Sharp front in a dry bed: what it does to the breakthrough time

The result and the premise I test

A gas stream carries chlorine into a bed of alkali-impregnated carbon. I use these symbols:

c₀ = inlet concentration of Cl₂, in moles per gas volume
u = superficial velocity, i.e. volume flow divided by the empty cross-section
L = bed length
q_b = capacity in moles of Cl₂ per bed volume, so the stoichiometry of the alkali is already inside it

The stoichiometric time and the front speed are

t_s = q_b L/(u c₀),  w = u c₀/q_b,  so t_s = L/w.

My standing premises are a step of constant c₀ into a fresh bed, constant u, plug flow without axial dispersion, uniform packing, irreversible uptake, and no gas hold-up. The premise I want to drop is the sharp front: spent bed behind a plane, fresh bed and clean gas ahead of it.

Where the sharp front enters

Per unit cross-section, the chlorine fed up to time t is either held in the bed or has left it:

u c₀ t = ∫₀ᴸ q dz + u ∫₀ᵗ c(L,t′) dt′.

Here q is the local loading and c the local gas concentration. This balance needs no sharp front. To get t_s out of it as a breakthrough time I have to say two more things about the moment of breakthrough:

(a) the bed is full, so the first integral is q_b L;
(b) nothing has left yet, so the second integral is zero.

Both are the sharp front. With a finite uptake rate, some capacity is still unused when the outlet reaches its limit, and some chlorine has already slipped through. The first effect shortens the time and the second lengthens it. I need both.

A finite uptake rate

I take the rate proportional to the gas concentration and to the capacity still free:

∂q/∂t = k c (q_b − q),  u ∂c/∂z = −∂q/∂t.

In a fresh bed q = 0, and the second equation becomes u ∂c/∂z = −k q_b c. The concentration then falls as exp(−z/λ), with

λ = u/(k q_b).

This length measures how far the front is from sharp, and λ → 0 restores the sharp front. I scale everything with it:

X = c/c₀,  θ = q/q_b,  ζ = z/λ,  τ = k c₀ t = w t/λ.

The last equality holds because w/λ = (u c₀/q_b)(k q_b/u) = k c₀. The equations become

∂X/∂ζ = −X(1 − θ),  ∂θ/∂τ = X(1 − θ),

with X = 1 at ζ = 0 and θ = 0 at τ = 0.

Solving it

I divide the first equation by X and differentiate with respect to τ:

∂²(ln X)/∂τ∂ζ = ∂θ/∂τ = −∂X/∂ζ.

So ∂(ln X)/∂τ + X does not depend on ζ. At the inlet X stays at 1, which makes the sum 1 there and hence at every depth:

∂X/∂τ = X(1 − X).

Each depth follows its own logistic curve. The starting value is the fresh-bed profile X = e^(−ζ), and the ratio X/(1 − X) grows as e^τ. Therefore

X/(1 − X) = e^τ/(e^ζ − 1),  or  X = e^τ/(e^τ + e^ζ − 1).

The first scaled equation then gives the loading, θ = (e^τ − 1)/(e^τ + e^ζ − 1).

The corrected breakthrough time

Let x = c_limit/c₀ be the outlet fraction at which I call the bed broken through, and let Z = L/λ. Setting X = x at ζ = Z gives

e^τ = (e^Z − 1) x/(1 − x).

I take the logarithm, write ln(e^Z − 1) = Z + ln(1 − e^(−Z)), and multiply by λ/w:

t_x = t_s − (λ/w) ln[(1 − x)/x] + (λ/w) ln(1 − e^(−L/λ)).

The last term vanishes faster than any power of λ/L as λ/L → 0 at fixed x. The first correction is therefore

t_x ≈ t_s {1 − (λ/L) ln[(1 − x)/x]}.

For x below one half it is negative: the bed breaks through before t_s. At x = 1/2 it vanishes.

The formula needs t_x > 0, which means x > e^(−L/λ). Otherwise the fresh bed already lets through more than the limit at the start. The bed must therefore be longer than λ ln(1/x) to have any service time at all.

Splitting the correction into its two causes

I go back to statements (a) and (b). Integrating ∂(ln X)/∂ζ = −(1 − θ) over the bed at the moment of breakthrough gives

∫₀^Z (1 − θ) dζ = ln(1/x).

So the unused capacity per cross-section is q_b λ ln(1/x). This is the error in (a).

For (b) I integrate the outlet curve up to breakthrough:

∫ X dτ = ln[(e^τ + e^Z − 1)/e^Z] = ln[1/(1 − x)] + ln(1 − e^(−Z)),

where the value of e^τ at breakthrough has been inserted. Multiplied by q_b λ, this is the chlorine that has slipped through per cross-section.

Dividing both amounts by u c₀ turns q_b λ into λ/w. Subtracting the first from t_s and adding the second returns t_x exactly as above. The logarithm ln[(1 − x)/x] is thus ln(1/x) from stranded capacity, less ln[1/(1 − x)] from slip.

What survives of the sharp-front result

The time t_s keeps a meaning. From the outlet curve,

∫₀^∞ (1 − X) dτ = Z,  hence  ∫₀^∞ (1 − c(L,t)/c₀) dt = t_s.

So t_s is the area above the full breakthrough curve, whatever the value of λ. What fails is its reading as the time when a low outlet limit is reached.

The front speed survives too, once the front is well inside the bed. A level of fixed X sits at e^ζ = 1 + e^τ(1 − X)/X. Differentiating gives dζ/dτ = 1 − e^(−ζ), or

dz/dt = w(1 − e^(−z/λ)).

For z/λ → ∞ this tends to w. The levels then travel together, and the front keeps its shape.

Numbers for a model chlorine bed

I set the inlet at 2000 ppm Cl₂ by mole, 298 K and 100 kPa, with u = 0.1 m/s and L = 1 m. The outlet limit is 1 ppm. For the model carbon I assume a capacity q_b = 1000 mol/m³ and a fresh-bed rate constant k q_b = 5 s⁻¹. The times below belong to this model, not to a particular carbon.

The ideal-gas law gives c₀ = 0.0807 mol/m³. The rest follows:

w = 29.1 mm per hour
t_s = 34.4 h
λ = 2 cm
ln[(1 − x)/x] = 7.60

The first correction takes away 5.23 h, which is 15.2 % of t_s. The limit is reached at 29.2 h. The exponential term I left out moves this by less than (λ/w)/(e^(L/λ) − 1) = 4.8 × 10⁻¹⁹ s, because −ln(1 − e^(−Z)) ≤ 1/(e^Z − 1).

At that moment the unused capacity is 152 mol/m², out of q_b L = 1000 mol/m². The slipped chlorine is 0.0100 mol/m². In this case the correction comes almost wholly from statement (a): the bed is not full.

The outlet limit enters through the logarithm. With everything else unchanged:

Limit (ppm) | lost length (cm) | lost time (h) | t_x (h)
1 | 15.2 | 5.23 | 29.2
10 | 10.6 | 3.64 | 30.8
100 | 5.89 | 2.03 | 32.4

The lost length is λ ln[(1 − x)/x]. As x → 0, each further factor of ten in the limit costs a time that tends to (λ/w) ln 10 = 1.58 h.

Setting X = x at ζ = Z amounts to reading t_x where the outlet curve crosses the limit; the plot shows this curve for the model bed, with an inlet of 2000 ppm, u = 0.1 m/s, L = 1 m and k q_b = 5 s⁻¹. On the logarithmic axis the low-concentration part is nearly straight, so the three limits are crossed at almost equal intervals. All three crossings come before t_s, where the outlet has reached half the inlet concentration.

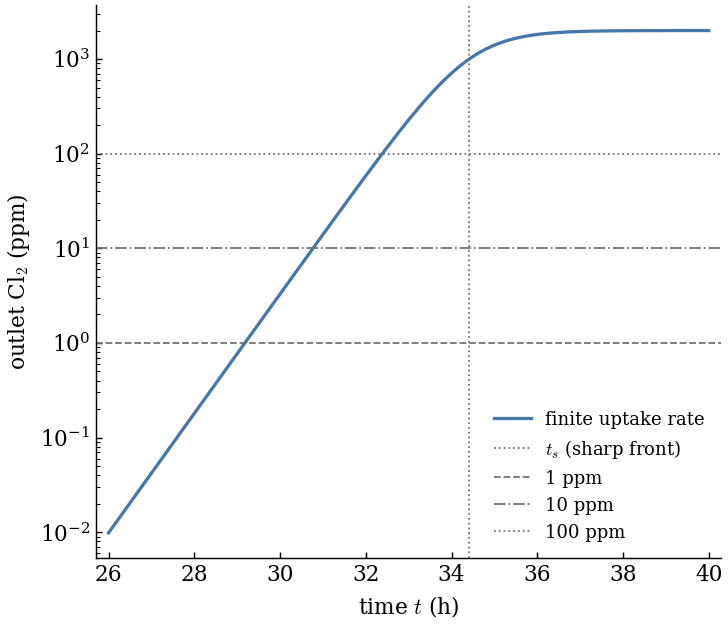

What I change in a sizing calculation

The lost time can be written as

t_s − t_x ≈ ln[(1 − x)/x]/(k c₀).

Neither L nor u appears in it, provided k is held fixed. Two consequences follow.

First, a longer bed does not lose more time. To reach a service time t at the limit x, I solve the breakthrough condition for the length:

L_req = λ ln[1 + e^(wt/λ)(1 − x)/x] ≈ w t + λ ln[(1 − x)/x].

The approximation is for wt/λ large at fixed x. To hold the 1 ppm limit for the full t_s of the original bed, the model needs 1.15 m instead of 1 m.

Second, a higher flow costs more than t_s suggests. If I double u at fixed k and c₀, t_s halves but the lost time stays the same. The breakthrough time drops from 29.2 h to 12.0 h, a factor of 0.410, where the sharp front predicts one half. The reason is that λ has doubled along with u.

So I keep t_s = q_b L/(u c₀) as the capacity balance, and I subtract (λ/w) ln[(1 − x)/x] before I call it a breakthrough time.